Student: Suppose self-diffusion in a crystal such as silicon runs by vacancies, by interstitials and by direct exchange of neighbours. Each mechanism has its own activation energy, but a plot of ln D against 1/T has one slope at each temperature. Which energy does that slope give?

Lecturer: A weighted mean of the three, with weights that change with temperature. We need the premises first. D is the diffusion coefficient of a tagged host atom at constant pressure. The point defects are dilute, independent of each other and in thermal equilibrium, and each has one charge state. Displacements caused by different mechanisms are uncorrelated, so their mean squares add. The mean square displacement after a time t is 6Dt in three dimensions, so the diffusion coefficients add too.

Write β = 1/kT, with k the Boltzmann constant and T the temperature. A defect contributes the product of its site fraction, its own diffusion coefficient and a constant factor that converts defect motion into motion of the tagged atom. We take the site fraction proportional to exp(−βH_f) and the defect's diffusion coefficient proportional to exp(−βH_m), where H_f and H_m are the enthalpies of formation and migration. The activation energy of that mechanism is then H_f + H_m. Exchange needs no defect, and its activation energy is the barrier for the exchange itself. With i = V, I, X for vacancy, interstitial and exchange,

D = Σ D_i,  D_i = A_i exp(−βQ_i).  (1)

Every prefactor A_i is positive, and we take the A_i and Q_i independent of temperature. Inside logarithms, diffusion coefficients and prefactors are measured in cm²/s. The apparent activation energy is defined by the local slope,

Q = −d ln D/dβ.  (2)

Student: Each term of (1) gives a straight line. I don't see why their sum should bend. What is the smallest case that does?

Lecturer: One term gives a constant Q, so we need at least two. Keep the vacancy and the interstitial, and suppose Q_I > Q_V and A_I > A_V. Define the difference Δ = Q_I − Q_V, the midpoint Q_m = (Q_V + Q_I)/2, and the logarithm of the ratio of the two terms,

u = ln(D_I/D_V) = Δ(β_c − β),  β_c = ln(A_I/A_V)/Δ.  (3)

The terms are equal at the crossover temperature T_c = 1/(kβ_c). Now take their geometric mean out of the sum. What remains is exp(u/2) + exp(−u/2), so

D = 2√(A_V A_I) exp(−βQ_m) cosh(u/2).  (4)

The logarithm of (4) is a straight line in β plus ln cosh(u/2), and that last piece is the bend. Since du/dβ = −Δ, differentiating once and then again gives

Q = Q_m + (Δ/2) tanh(u/2),  (5)

d² ln D/dβ² = −dQ/dβ = Δ²/[4 cosh²(u/2)].  (6)

Well below T_c, where u is large and negative, Q approaches Q_V. Where u is large and positive, Q approaches Q_I.

Student: So heating hands the transport to the mechanism with the higher energy? I would expect the easier path to win.

Lecturer: The ratio of the terms is (A_I/A_V) exp(−βΔ). The exponential favours the vacancy, but less and less as the temperature rises, and above T_c the larger prefactor of the interstitial outweighs it. If A_I were no larger than A_V, equations (4) to (6) would still hold, but there would be no crossover at a positive temperature.

Student: You promised a weighted mean, and I see a hyperbolic tangent.

Lecturer: Define the weight of a mechanism as its share of the transport, w_i = D_i/D. For two terms,

w_I = 1/[1 + exp(−u)] = [1 + tanh(u/2)]/2,  w_V = 1 − w_I.  (7)

Then w_V Q_V + w_I Q_I = Q_V + w_I Δ, which is (5). Next take the variance of the two energies with the same weights, Var = Σ w_i (Q_i − Q)². The vacancy energy lies w_I Δ below the mean and the interstitial energy lies w_V Δ above it, so

Var = w_V w_I² Δ² + w_I w_V² Δ² = w_V w_I Δ² = Δ²/[4 cosh²(u/2)].  (8)

This is the right side of (6). In the two-term model, then, Q is the mean and dQ/dβ = −Var. The curvature is greatest at the crossover, where it equals Δ²/4.

Student: Shouldn't the weights be the concentrations of the defects?

Lecturer: No. Halve the number of vacancies and double their diffusion coefficient at every temperature. D_V is unchanged, and so are D and its slope, although the concentrations have changed. A defect counts by the transport it carries.

Student: Then give me numbers at 1100 K, with the two terms comparable.

Lecturer: Take a model crystal with the assumed parameters Q_V = 3.6 eV, A_V = 0.002 cm²/s, Q_I = 4.9 eV and A_I = 2000 cm²/s. Every number that follows belongs to this model and is no measured property of silicon. We have Δ = 1.3 eV and Q_m = 4.25 eV, and (3) puts the crossover at 1092 K.

At 1100 K the terms are D_V = 6.42 × 10⁻²⁰ cm²/s and D_I = 7.10 × 10⁻²⁰ cm²/s. The weights are w_V = 0.475 and w_I = 0.525, so Q = 4.28 eV and Var = 0.421 eV². That variance is within one percent of its maximum. Equations (4), (5), (7) and (8) give these values across the crossover:

T (K) | D (cm²/s) | w_I | Q (eV) | Var (eV²)
900 | 1.46 × 10⁻²³ | 0.050 | 3.66 | 0.080
1000 | 1.84 × 10⁻²¹ | 0.219 | 3.88 | 0.289
1100 | 1.35 × 10⁻¹⁹ | 0.525 | 4.28 | 0.421
1200 | 6.79 × 10⁻¹⁸ | 0.776 | 4.61 | 0.294
1400 | 4.81 × 10⁻¹⁵ | 0.954 | 4.84 | 0.074

The interstitial share rises from 1/10 to 9/10 as u goes from −ln 9 to ln 9, which is from 942 K to 1298 K. Because dβ/dT = −1/(kT²), the apparent energy rises with temperature at the rate dQ/dT = Var/(kT²). At 1100 K that is 4.04 meV per kelvin.

The apparent activation energy Q of (5) is plotted here against temperature, for the same two-term model with Q_V = 3.6 eV and Q_I = 4.9 eV. It stays close to Q_V in the cold crystal, passes through the midpoint Q_m = 4.25 eV at T_c = 1092 K, and approaches Q_I in the hot one. The change is spread over a few hundred kelvin, and in that range the slope gives the energy of neither mechanism.

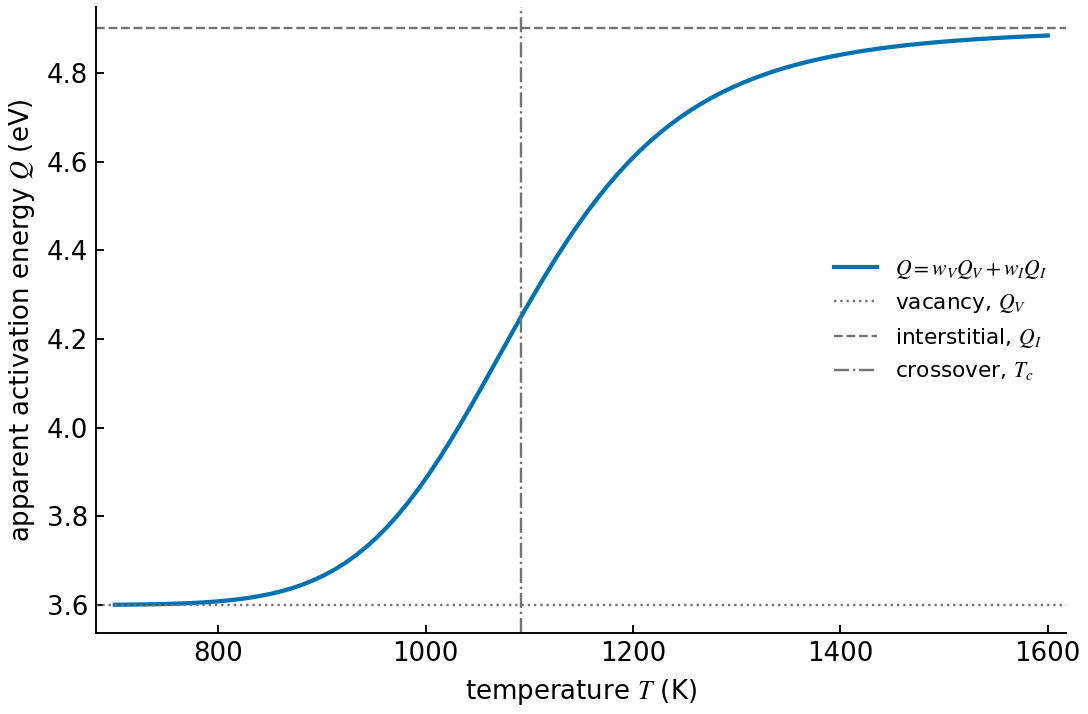

Student: Neither of your mechanisms has an activation energy of 4.28 eV. Couldn't I claim a single mechanism with that energy and reproduce your result?

Lecturer: At that one temperature you could. With the prefactor D exp(βQ) = 5.66 cm²/s, your single term matches both my value and my slope. It is the tangent to my curve. But (6) is positive, so ln D is strictly convex and lies above its tangent on both sides. At 1400 K the two-term D exceeds your prediction by a factor of 2.22, and at 900 K by a factor of 2.48. Your extrapolation underestimates the self-diffusion in a hotter anneal and in a colder one.

Student: Suppose I stay between 1000 K and 1200 K and find that a straight line fits. Wouldn't that show a single mechanism?

Lecturer: We can calculate how good the fit would have to be. Call the cold end a and the hot end b. The chord between them corresponds to the energy

Q_ch = ln(D_b/D_a)/(β_a − β_b),  (9)

which by (2) is the average of Q over that interval of β. Here Q_ch = 4.25 eV. The convex curve lies below the chord, and the gap is greatest where their slopes agree. By (5) that happens at tanh(u/2) = 2(Q_ch − Q_m)/Δ, or at 1091 K, and the gap in ln D there is 0.186.

Lower the chord by half this gap. The resulting straight line reproduces D within a factor of 1.10 over the whole interval, while D itself changes by a factor of 3690. Yet the local Q runs from 3.88 eV to 4.61 eV. Data whose uncertainty exceeds that factor of 1.10 can therefore agree with a straight line although two mechanisms are at work.

Student: Two terms gave you a convenient cosh. With exchange included, why should the mean and the variance survive?

Lecturer: Because the general proof needs no cosh. For any finite number of terms in (1), dD_i/dβ = −Q_i D_i. Sum over i and divide by −D:

Q = Σ w_i Q_i.  (10)

Next, ln w_i = ln D_i − ln D, so

dw_i/dβ = w_i (Q − Q_i).  (11)

On cooling, a mechanism gains weight if its energy is below the current mean and loses weight if it is above. Differentiate (10) with the Q_i constant and insert (11):

dQ/dβ = Q² − Σ w_i Q_i² = −Var.  (12)

Thus d² ln D/dβ² = Var ≥ 0, and the second derivative with respect to 1/T is Var/k². Since the weights sum to one, the variance can also be written as a sum in which each pair of mechanisms appears once:

Var = Σ_(i<j) w_i w_j (Q_i − Q_j)².  (13)

The two-term result (8) is this sum with a single pair. All the weights are positive, so the curve is strictly convex if any two energies differ, and straight if all are equal.

Student: Equation (13) gains positive terms when I add a mechanism. So exchange must increase the curvature.

Lecturer: It need not, because it also takes weight from the old pair. Let Q₂ and Var₂ be the two-term values, and let w_X be the share of exchange in the new total. Both old weights are multiplied by 1 − w_X, so the three-term mean and variance are

Q₃ = (1 − w_X) Q₂ + w_X Q_X,

Var₃ = (1 − w_X) Var₂ + w_X (1 − w_X)(Q_X − Q₂)².  (14)

The curvature falls if (1 − w_X)(Q_X − Q₂)² < Var₂. Take the assumed values Q_X = 4.4 eV and A_X = 1 cm²/s. At 1100 K they give w_X = 0.0488, Q₃ = 4.289 eV against Q₂ = 4.283 eV, and Var₃ = 0.401 eV² against Var₂ = 0.421 eV². The third mechanism has made the plot straighter at this temperature.

In fact the two-term model sets a ceiling. Expand the weighted mean of (Q_I − Q_i)(Q_i − Q_V). It equals (Q_I − Q₃)(Q₃ − Q_V) − Var₃, and the vacancy and interstitial terms in it vanish. Hence

Var₃ = (Q_I − Q₃)(Q₃ − Q_V) − w_X (Q_I − Q_X)(Q_X − Q_V).  (15)

By (8), the first product is the variance of a two-term model with the same apparent energy Q₃. Here it is 0.421 eV², and exchange subtracts 0.020 eV². Any exchange energy between Q_V and Q_I puts the curvature below that ceiling.

Student: Then a concave plot would rule out parallel mechanisms altogether?

Lecturer: It would rule out (1) with constant, positive prefactors and constant energies. Let each D_i instead be any positive, twice differentiable function of β, and define Q_i = −d ln D_i/dβ. Equations (10) and (11) are unchanged, but differentiating (10) now gives a second term:

d² ln D/dβ² = Var − Σ w_i dQ_i/dβ.  (16)

That term can have either sign. For example, multiply both prefactors of the two-term model by (T/T₀)ⁿ, with T₀ = 1100 K. The weights stay the same and each Q_i gains nkT, so the variance stays the same too. The derivative of nkT with respect to β is −n(kT)², and the curvature becomes Var + n(kT)².

With an assumed exponent n = −1, the curvature at 1100 K is 0.412 eV², still positive. At 700 K the vacancy term dominates and the variance has fallen to 7.38 × 10⁻⁴ eV², so the curvature is −0.00290 eV². There the plot is concave, although the mechanisms still act in parallel.

Student: So the weighted mean needs the mechanisms to add, while the variance formula also needs each one to be a straight Arrhenius line.

Lecturer: Yes. Under both premises dQ/dβ = −Var, so ln D is convex in 1/T, and the apparent activation energy stays between the smallest and the largest Q_i and cannot fall as the temperature rises.